# A heavy atom as a shallow well

In one-dimensional quantum mechanics, any attractive delta well binds a state, and its binding energy grows as the square of the well's strength. Extra mass does something similar in a harmonic chain of alternating masses $m$ and $2m$, joined by equal springs $K$. Replace one light atom by a mass $(1+\varepsilon)m$, and a localized mode of angular frequency $\omega$ drops out of the optical band.

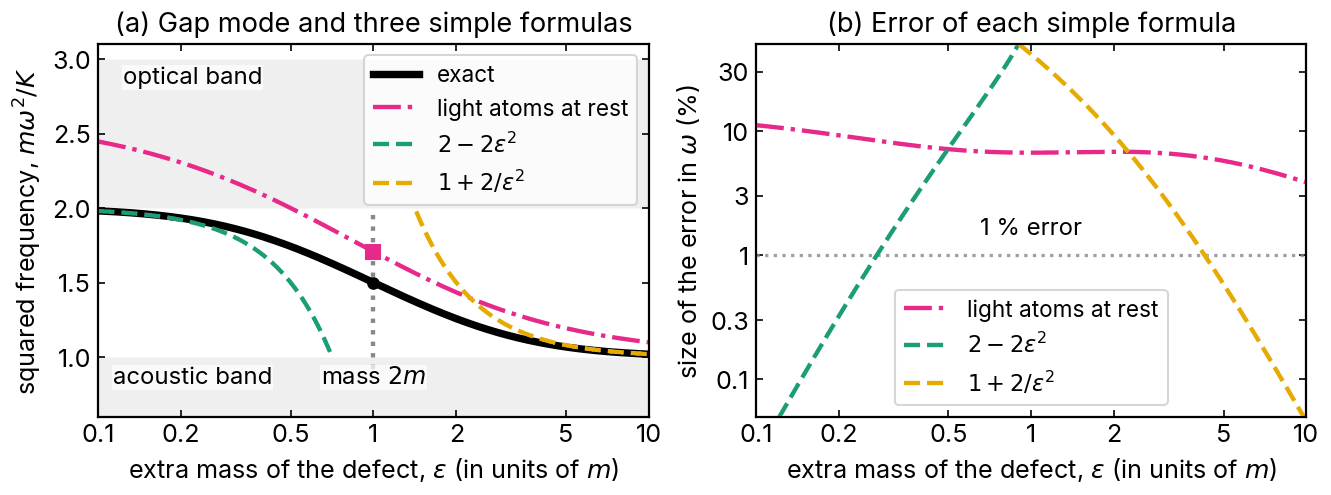

## What carries over

Any $\varepsilon>0$ binds a mode. For small $\varepsilon$, its depth below the optical band, in $m\omega^2/K$, is $2\varepsilon^2$: the square law again.

## What changes

For the delta well the square law is exact at every strength. Here there is a second band below. Follow the teal curve in (a) down to the acoustic band: at that mass, the black curve has crossed less than half of the gap. It then flattens, and its height above the acoustic band tends to $2/\varepsilon^2$.

The dotted line in (b) sets the working ranges for 1% accuracy in $\omega$:

- $2-2\varepsilon^2$ for $\varepsilon$ up to about 0.28
- $1+2/\varepsilon^2$ for $\varepsilon$ above about 4.3

Between them, with $x=m\omega^2/K$, solve the quadratic $(2-x)(3-x)=\varepsilon^2x(x-1)$ for its root in the gap.